\section{Spatial transfer function of a guarded flat Kelvin force probe}

A flat probe at height $d$ responds to the electric field at its own surface. Over a surface potential $V_0\cos kx$, the bias that nulls this field is $V_0\cos kx$ multiplied by $kd/\sinh kd$. A model with two lateral modes, one uniform and one cosine, gives this result in closed form.

\subsection{System and conventions}

The sample is a model gate-metal film: planar, grounded, and with a work function that varies along $x$,
\begin{equation}
\Phi(x)=\bar\Phi-eV_0\cos kx,\qquad k=\frac{2\pi}{\Lambda}>0,\qquad e>0 .
\end{equation}
The film has one Fermi level, so the electrostatic potential just outside it is lower where the work function is higher. We measure potentials from the value outside a region with work function $\bar\Phi$. The surface potential is then $V_0\cos kx$.

The premises are:
\begin{itemize}
\item The film surface is the plane $z=0$. Its potential is fixed by $\Phi(x)$ and does not change with the probe bias.
\item The gap $0<z<d$ is vacuum without space charge.
\item The sensing element lies flush in a guard. Both have the same work function $\Phi_{\mathrm p}$ and carry the same applied voltage $V_{\mathrm{app}}$. Together they form an infinite equipotential plane at $z=d$, with slits of zero width between element and guard.
\item Voltages change slowly enough for electrostatics to hold at each instant.
\end{itemize}

On the chosen potential scale the probe plane sits at
\begin{equation}
V_{\mathrm b}=V_{\mathrm{app}}+\frac{\bar\Phi-\Phi_{\mathrm p}}{e}.
\end{equation}
Below, ``bias'' means $V_{\mathrm b}$. It differs from the applied voltage by a constant, so the amplitude of a recorded map is the same in either quantity.

\subsection{Why two modes are enough}

The potential $\phi(x,z)$ obeys
\begin{equation}
\frac{\partial^2\phi}{\partial x^2}+\frac{\partial^2\phi}{\partial z^2}=0,\qquad
\phi(x,0)=V_0\cos kx,\qquad \phi(x,d)=V_{\mathrm b}.
\end{equation}
Take $\phi$ periodic in $x$ with period $\Lambda$ and expand it in a Fourier series. A component with wavenumber $nk$ has a height profile $f_n(z)$ that satisfies $f_n''=n^2k^2f_n$. The boundary potentials contain a uniform part and $\cos kx$. Every other component must vanish at both $z=0$ and $z=d$, and the equation for $f_n$ then makes it vanish throughout the gap. What remains is
\begin{equation}
\phi(x,z)=f_0(z)+f_1(z)\cos kx .
\end{equation}
Neither mode can be dropped: $f_0$ carries the bias and $f_1$ carries the surface pattern.

\subsection{Solving the two modes}

\paragraph{Uniform mode.} Here $f_0''=0$, $f_0(0)=0$ and $f_0(d)=V_{\mathrm b}$, so $f_0=V_{\mathrm b}z/d$.

\paragraph{Cosine mode.} Write $f_1=a\,e^{kz}+b\,e^{-kz}$. The two boundary conditions form a $2\times2$ system,
\begin{equation}
\begin{pmatrix}1&1\\ e^{kd}&e^{-kd}\end{pmatrix}
\begin{pmatrix}a\\ b\end{pmatrix}=
\begin{pmatrix}V_0\\ 0\end{pmatrix}.
\end{equation}
Its determinant is $-2\sinh kd$, which is nonzero for $kd>0$. The solution is
\begin{equation}
a=-\frac{V_0e^{-kd}}{2\sinh kd},\qquad
b=\frac{V_0e^{kd}}{2\sinh kd}.
\end{equation}
Combining the exponentials gives
\begin{equation}
\phi(x,z)=V_{\mathrm b}\frac{z}{d}
+V_0\cos kx\,\frac{\sinh k(d-z)}{\sinh kd}.
\end{equation}

\subsection{The field and its null}

The vertical field at the probe plane is $E_z=-\partial\phi/\partial z$ at $z=d$. The uniform mode contributes $-V_{\mathrm b}/d$ and the cosine mode contributes $kV_0\cos kx/\sinh kd$. Hence
\begin{equation}
E_z(x,d)=\frac{V_0H(kd)\cos kx-V_{\mathrm b}}{d},\qquad
H(kd)=\frac{kd}{\sinh kd}.
\end{equation}
For an element of vanishing width at $x_0$, the field is zero at the bias
\begin{equation}
V_{\mathrm{null}}(x_0)=V_0\,\frac{kd}{\sinh kd}\,\cos kx_0 .
\end{equation}
This is the spatial transfer function. At each probe position the whole plane has one bias, and $V_{\mathrm{null}}(x_0)$ is the record of the biases found one position after another. Nulling at a crest leaves a field $-2V_0H/d$ above the neighbouring trough, so the null is local.

\subsection{From field to force}

Let the bias be $V_{\mathrm b}=V_{\mathrm{dc}}+V_{\mathrm{ac}}\sin\omega t$. The attractive force per area on a conductor in vacuum is $p=\varepsilon_0E_z^2/2$. Squaring the field and collecting the term in $\sin\omega t$ gives its coefficient,
\begin{equation}
p_\omega(x)=\frac{\varepsilon_0V_{\mathrm{ac}}}{d^2}
\left[V_{\mathrm{dc}}-V_0H(kd)\cos kx\right].
\end{equation}
The force at $\omega$ on a small element therefore vanishes at the same dc bias as the dc field.

For a rectangular element of width $w$ along $x$, centred at $x_0$, we average $p_\omega$ over the width. The null becomes
\begin{equation}
V_{\mathrm{null}}(x_0)=V_0\,H(kd)\,
\frac{\sin(kw/2)}{kw/2}\,\cos kx_0 .
\end{equation}
The last fraction tends to 1 as $kw\to0$, which is the meaning of ``small element''. For $w=\Lambda$ it is zero, and the map has no contrast. The guard makes the field problem planar, while the small element keeps the force local.

\subsection{Numbers for the model film}

We set the height to $d=$ 100 nm and assume a surface amplitude $V_0=$ 100 mV. The following table lists four periods. The column $H_{\mathrm s}=2kd\,e^{-kd}$ is the short-period form derived below, and the last column is the nulling bias at a crest for a vanishing element width.

\begin{center}
\begin{tabular}{ccccc}
$\Lambda$ (nm) & $kd$ & $H$ & $H_{\mathrm s}$ & $V_0H$ (mV)\\
\hline
800 & 0.785 & 0.9041 & 0.7162 & 90.4\\
400 & 1.57 & 0.6826 & 0.6531 & 68.3\\
200 & 3.14 & 0.2720 & 0.2715 & 27.2\\
100 & 6.28 & 0.02347 & 0.02347 & 2.35
\end{tabular}
\end{center}

With an assumed element width of 20 nm, the crest value at $\Lambda=$ 400 nm changes from 68.3 mV to 68.0 mV.

The derivative of $y/\sinh y$ is $(\sinh y-y\cosh y)/\sinh^2y$. It is negative for $y>0$ because $\tanh y<y$. The response therefore falls steadily with $kd$ and passes one half once, at $kd=$ 2.177. For this height, half the amplitude is recorded at a period of 289 nm.

\subsection{Long and short periods}

For $kd\to0$, the expansion $\sinh y=y+y^3/6+\dots$ gives
\begin{equation}
H(kd)=1-\frac{(kd)^2}{6}+O\!\left((kd)^4\right).
\end{equation}
The probe then reads the surface potential itself, with a first correction quadratic in the height.

For any $kd>0$, writing the hyperbolic sine as exponentials gives
\begin{equation}
H(kd)=\frac{2kd\,e^{-kd}}{1-e^{-2kd}},\qquad
\frac{H_{\mathrm s}}{H}=1-e^{-2kd}.
\end{equation}
Thus $H\to2kd\,e^{-kd}$ in the sense that their ratio tends to 1 as $kd\to\infty$. The short-period form lies below $H$ by the fraction $e^{-2kd}$, which is 4.3\,\% at $\Lambda=$ 400 nm and 0.19\,\% at $\Lambda=$ 200 nm.

The long-period expansion and the short-period form are plotted together with the full $H$ against $kd$, the only variable on which they depend. The quadratic form follows $H$ at small $kd$ and then drops below it, while the short-period form rises from near zero, passes through a maximum and approaches $H$ from below.

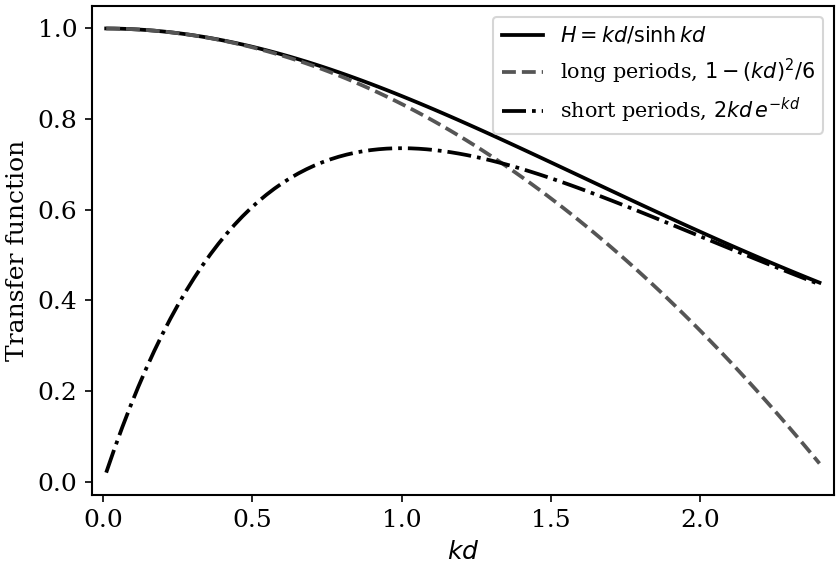

The factors in $2kd\,e^{-kd}$ can be read off the model. Without a probe plane, the surface pattern has the potential $V_0e^{-kz}\cos kx$ and a field amplitude $kV_0e^{-kd}$ at height $d$. A conducting plane at zero bias changes the amplitude to $kV_0/\sinh kd$. The ratio of the two is
\begin{equation}
\frac{k/\sinh kd}{k\,e^{-kd}}=\frac{2}{1-e^{-2kd}},
\end{equation}
which tends to 2 for large $kd$. The exponential is the decay across the gap, the 2 comes from the charge induced on the plane, and the factor $kd$ arises because a field $E$ is cancelled by a bias $Ed$.

\subsection{Comparison with the general statement}

For a surface potential $v(x)$ with a Fourier representation, linearity lets us apply the two-mode result to each wavenumber. Shifting the origin of $x$ covers the sine components. For a vanishing element width, the recorded bias is the convolution
\begin{equation}
V_{\mathrm{null}}(x)=\int_{-\infty}^{\infty}h(s)\,v(x-s)\,ds,\qquad
h(s)=\frac1\pi\int_0^\infty\frac{kd}{\sinh kd}\cos ks\;dk .
\end{equation}
To find $h$, expand $kd/\sinh kd=2kd\sum_m e^{-mkd}$ over positive odd $m$. Integrating term by term gives
\begin{equation}
h(s)=\frac{2d}{\pi}\sum_{m=1,3,\dots}
\frac{m^2d^2-s^2}{(m^2d^2+s^2)^2}
=\frac d\pi\sum_{m\ \mathrm{odd}}\frac1{(md+is)^2},
\end{equation}
where the last sum runs over positive and negative odd $m$. With the identity $\sum_{m\ \mathrm{odd}}(m+q)^{-2}=\pi^2/[4\cos^2(\pi q/2)]$ and $q=is/d$,
\begin{equation}
h(s)=\frac{\pi}{4d}\,\mathrm{sech}^2\!\left(\frac{\pi s}{2d}\right).
\end{equation}
This kernel is positive and integrates to 1. The recorded bias is therefore a weighted average of the surface potential. The full width of the kernel at half maximum is $(4d/\pi)\,\mathrm{arcosh}\sqrt2$, or 112 nm at the chosen height.

We can now compare the two descriptions. Insert $v=V_0\cos kx$ into the convolution. Since $h$ is even,
\begin{equation}
V_{\mathrm{null}}(x)=V_0\cos kx\int_{-\infty}^{\infty}h(s)\cos ks\;ds .
\end{equation}
At $\Lambda=$ 400 nm, numerical integration over the kernel gives 0.682569, while the two-mode formula gives 0.682569. The small model thus contains the transfer function at its own wavenumber, and the general statement is the superposition of such models.

\subsection{Adding one more cosine}

A third harmonic shows how the filter changes a shape. Take
\begin{equation}
v(x)=V_0\left(\cos kx-\tfrac13\cos3kx\right),
\end{equation}
the first two Fourier terms of a stripe pattern with equal widths. Each term acquires its own factor, so
\begin{equation}
V_{\mathrm{null}}(x)=V_0\left[H(kd)\cos kx-\tfrac13H(3kd)\cos3kx\right].
\end{equation}
From $\sinh3y=3\sinh y+4\sinh^3y$, the harmonic is weakened relative to the fundamental by
\begin{equation}
\frac{H(3kd)}{H(kd)}=\frac{3}{3+4\sinh^2kd}.
\end{equation}
At $\Lambda=$ 400 nm this factor is 0.124. At $x=0$ the surface potential is 66.7 mV and the recorded bias is 65.4 mV. At $x=\Lambda/8$ the corresponding values are 94.3 mV and 50.3 mV. The amplitude loss therefore cannot be inferred from the value at $x=0$ alone: there, weakening the subtracted harmonic offsets part of the loss in the fundamental.

\subsection{Recovering the surface amplitude}

For one known period and a vanishing element width, divide the recorded amplitude by $H(kd)$. The height then enters the result. Differentiating $\ln H=\ln kd-\ln\sinh kd$ at fixed $k$ gives
\begin{equation}
\frac{d\ln H}{d\ln d}=1-kd\coth kd .
\end{equation}
At $\Lambda=$ 400 nm this is −0.713. To first order, raising the probe by 2 nm changes the recorded crest amplitude by −0.973 mV. For large $kd$ the logarithmic derivative approaches $1-kd$, so a given small relative height error causes a growing relative error in the recovered amplitude as the period decreases.